How a two-phase memory film answers to change: predicting with the Bruggeman medium

The film and its premises

A model memory film consists of crystalline grains (phase 1) and amorphous grains (phase 2). Its assumed thermal conductivities are k₁ = 2.0 W/(m K) and k₂ = 0.20 W/(m K). The volume fractions are f₁ = 0.50 and f₂ = 1 − f₁. The film is t = 100 nm thick, and a steady heat flux q = 4 × 10⁸ W/m² crosses it.

The question: if one property of this film is changed, does its effective conductivity k rise or fall, and by how much?

The premises are these. Fourier's law holds in each grain. Temperature and normal heat flux are continuous where grains meet, so the boundaries add no resistance. The grains are equiaxed, randomly mixed and small compared with t, and neither phase acts as a matrix for the other. Each phase keeps its conductivity unless a change is stated.

At each pause, cover the lines below it and commit to an answer, first the sign and then the size.

Building the tool

Replace the surroundings of one grain by a uniform medium of the unknown conductivity k. Treat the grain as a sphere of radius a for d = 3, or as a circular cylinder across the heat flow for d = 2. Far away the temperature is −Gz. Outside the grain take T = −Gz + βaᵈz/rᵈ, and inside take T = −gz. Both forms satisfy Laplace's equation.

Pause. Which two conditions at r = a fix β and g?

Continuity of temperature gives g = G − β. Continuity of heat flux gives k[G + (d − 1)β] = kᵢ(G − β). Hence

β = G(kᵢ − k)/(kᵢ + (d − 1)k),
g = G d k/(kᵢ + (d − 1)k).

Bruggeman's closure requires the gradient averaged over all grains to equal G. Since g = G − β, the average of β must vanish:

Σ fᵢ(kᵢ − k)/(kᵢ + (d − 1)k) = 0.

Both phases enter in the same way, which makes the condition symmetric. For two phases, clearing the denominators gives

(d − 1)k² − bk − k₁k₂ = 0,
b = (d f₁ − 1)k₁ + (d f₂ − 1)k₂.

For positive k₁ and k₂ the product of the two roots is negative, so one root is positive:

k = (b + S)/(2(d − 1)), S = √(b² + 4(d − 1)k₁k₂).

In three dimensions this is k = (b + √(b² + 8k₁k₂))/4.

For the starting film, k = 0.800 W/(m K). The temperature drop across it is ΔT = qt/k = 50.0 K. At fixed flux and thickness, a rise in k lowers ΔT.

Change 1: more crystalline grains

Let f₁ rise from 0.50 to 0.60, with f₂ falling to match.

Pause. What is the sign? Will a straight-line estimate from the starting slope be too low or too high?

Reasoning. Better-conducting grains replace poorer ones, so k should rise. Differentiating the quadratic with ∂b/∂f₁ = d(k₁ − k₂) gives

∂k/∂f₁ = d k(k₁ − k₂)/S,

which is positive for k₁ > k₂. Next, b is linear in f₁, and √(b² + constant) is a convex function of b when the constant is positive. The curve k(f₁) therefore bends upwards and lies above its tangent. The straight-line estimate must be too low.

Calculation. The tangent predicts 1.006 W/(m K). The full formula gives 1.017 W/(m K), a rise of 27.1 %. The temperature drop falls to 39.3 K.

Change 2: one phase conducts better

Return to the starting film. Raise either k₁ or k₂ by 10 %, leaving the other alone.

Pause. Which choice raises k more? Could k rise by more than 10 %?

Reasoning. In the Bruggeman sum, each term increases with its own kᵢ and decreases with k. If one kᵢ rises, k must rise to restore the zero. Differentiating the sum gives the relative sensitivity

sᵢ = (kᵢ/k) ∂k/∂kᵢ = wᵢ/(w₁ + w₂),
wᵢ = fᵢkᵢ/(kᵢ + (d − 1)k)².

The two sensitivities are positive and add to 1. To first order, one phase alone thus passes on a part of its relative change, and the two parts make up the whole.

Which part is larger? For equal fractions and d = 3, w₁ exceeds w₂ when

k₁(k₂ + 2k)² − k₂(k₁ + 2k)² = (k₁ − k₂)(4k² − k₁k₂) > 0.

At f₁ = f₂ = 1/2, b is positive. The quadratic then gives 2k² > k₁k₂, hence 4k² > k₁k₂. The crystalline phase has the larger relative sensitivity.

Calculation. The sensitivities are s₁ = 0.714 and s₂ = 0.286. The full formula gives a rise of 7.10 % when k₁ is raised, and of 2.81 % when k₂ is raised.

Pause. Now add the same small number of W/(m K) to one phase, instead of the same percentage. Does the ranking stay?

It reverses. The absolute sensitivity is ∂k/∂kᵢ = sᵢk/kᵢ. At equal fractions it is proportional to 1/(kᵢ + 2k)², which is larger for the poorer conductor. The values are 0.286 for phase 1 and 1.14 for phase 2. A statement about which phase matters more needs to say whether the steps are relative or absolute.

Change 3: grains become columns

Keep the fractions and conductivities, but let every grain extend through the full thickness as a column. Send the heat along the film instead of across it. The temperature now varies in two dimensions, so d changes from 3 to 2.

Pause. Does the conductivity along the film come out above or below the value for equiaxed grains?

Reasoning. Heat that meets a poor column can pass it on either side, but no longer above or below. This suggests a lower k. To check the sign, write k̄ = f₁k₁ + f₂k₂, so that b = d k̄ − k₁ − k₂. Putting k̄ in place of k on the left side of the quadratic gives

(k̄ − k₂)(k₁ − k̄) > 0.

The left side is negative between zero and the positive root, and positive beyond that root. Hence k < k̄. Treating d as a continuous variable and differentiating the quadratic gives

∂k/∂d = k(k̄ − k)/S > 0.

Lowering d therefore lowers k.

Calculation. At f₁ = 1/2 and d = 2 both brackets in b vanish, and k = √(k₁k₂) = 0.632 W/(m K). This is 20.9 % below the starting value.

Pause. What if the heat still crosses the columnar film from face to face?

Then the columns conduct side by side under the same gradient, and the conductivity is k̄ = 1.10 W/(m K). The same columns lower the conductivity along the film and raise it across the film, both relative to the equiaxed film.

Change 4: the amorphous grains become voids

Return to equiaxed grains and heat flow across the film. Replace phase 2 by voids that carry no heat, so k₂ = 0, and keep f₁ = 0.50.

Pause. The sensitivity s₂ suggests a fall of 28.6 %. Is that the answer?

Reasoning. The sign is right, because k rises with k₂. The size is doubtful, because s₂ describes a small change and here k₂ loses its whole value. Use the full result. As k₂ tends to zero, S tends to |b| and b tends to (d f₁ − 1)k₁. Hence

k = k₁(d f₁ − 1)/(d − 1) for f₁ ≥ 1/d,
k = 0 for f₁ ≤ 1/d.

Calculation. For d = 3 the result is k = 0.500 W/(m K), a fall of 37.5 %. The small-change estimate was too mild. The temperature drop grows to 80.0 K.

Change 5: fewer grains in the voided film

Lower f₁ in the voided film from 0.50 to 0.40. In relative terms the solid fraction falls by 20.0 %.

Pause. Will k fall by the same percentage, by less or by more?

Reasoning. Above the threshold k is linear in f₁, but its line meets zero at f₁ = 1/d instead of f₁ = 0. What counts is the distance from that threshold. For a change Δf₁ that stays above it,

Δk/k = d Δf₁/(d f₁ − 1).

Relative to Δf₁/f₁, the response is larger by the factor d f₁/(d f₁ − 1). This factor exceeds 1 and grows without bound as f₁ approaches 1/d from above.

Calculation. The factor is 3.00 at the starting fraction. The conductivity falls by 60.0 % to 0.200 W/(m K), and the temperature drop reaches 200 K. With amorphous grains in place of the voids, the same change of f₁ lowers k by 23.9 %. The second phase softens the response.

Pause. At f₁ = 1/2, what does the voided film conduct along its plane if grains and voids are columns?

Nothing, according to this model. With d = 2 the threshold is 1/2, and the film sits on it. With d = 3 the threshold is 1/3, and the same fraction lies above it.

Change 6: a weaker second phase at the threshold

Put the amorphous grains back, keep d = 3 and set f₁ = 1/3. Then cut k₂ to one quarter of its value.

Pause. Does k fall to a quarter, to a half, or hardly at all?

Reasoning. At this fraction b = k₂, and the general formula becomes

k = (k₂ + √(k₂² + 8k₁k₂))/4.

For k₂ much smaller than k₁ this tends to √(k₁k₂/2), which would fall to one half. The terms left out of that limit refine the guess. The first k₂ falls to a quarter, and k₂² under the root falls to a sixteenth, while 8k₁k₂ falls to a quarter. The whole expression must therefore end below one half of its former value, but above one quarter.

Calculation. The conductivity goes from 0.500 to 0.236 W/(m K), which is 0.473 of its former value. At the threshold the crystalline grains alone give k = 0, yet k₁ still enters the result through the product k₁k₂.

How does the second phase alter the approach to the threshold? The plot shows k against f₁ for equiaxed grains (d = 3) with k₁ = 2.0 W/(m K), for k₂ = 0.20 W/(m K), for a quarter of that value and for voids. With voids, k stays at zero up to f₁ = 1/3 and then rises along a straight line, while a conducting second phase rounds off this corner, more strongly for the larger k₂.

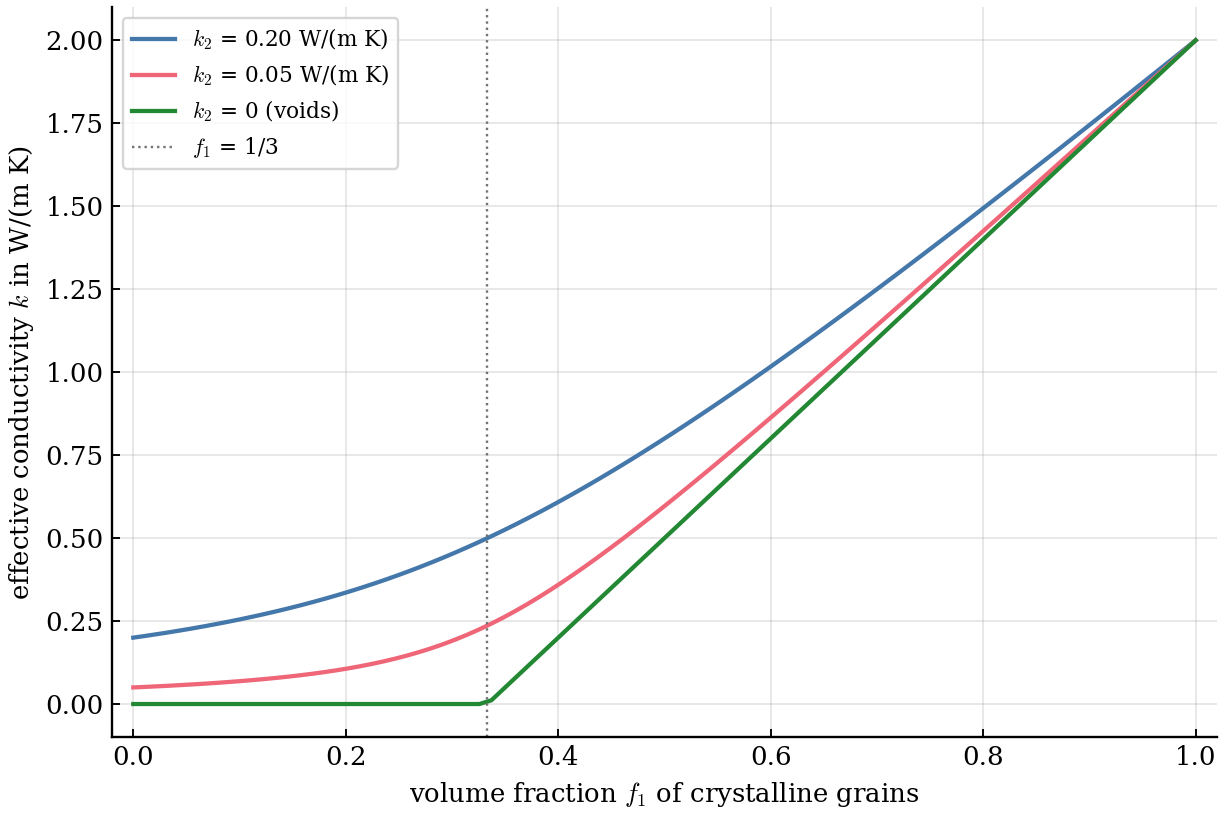

A routine for the next change

First find the sign: k rises with either conductivity, with the fraction of the better conductor, and with d. For a small change in one conductivity, use sᵢ. For a large change, solve the quadratic again. If one phase carries no heat, measure the distance of f₁ from 1/d before judging the size of the response.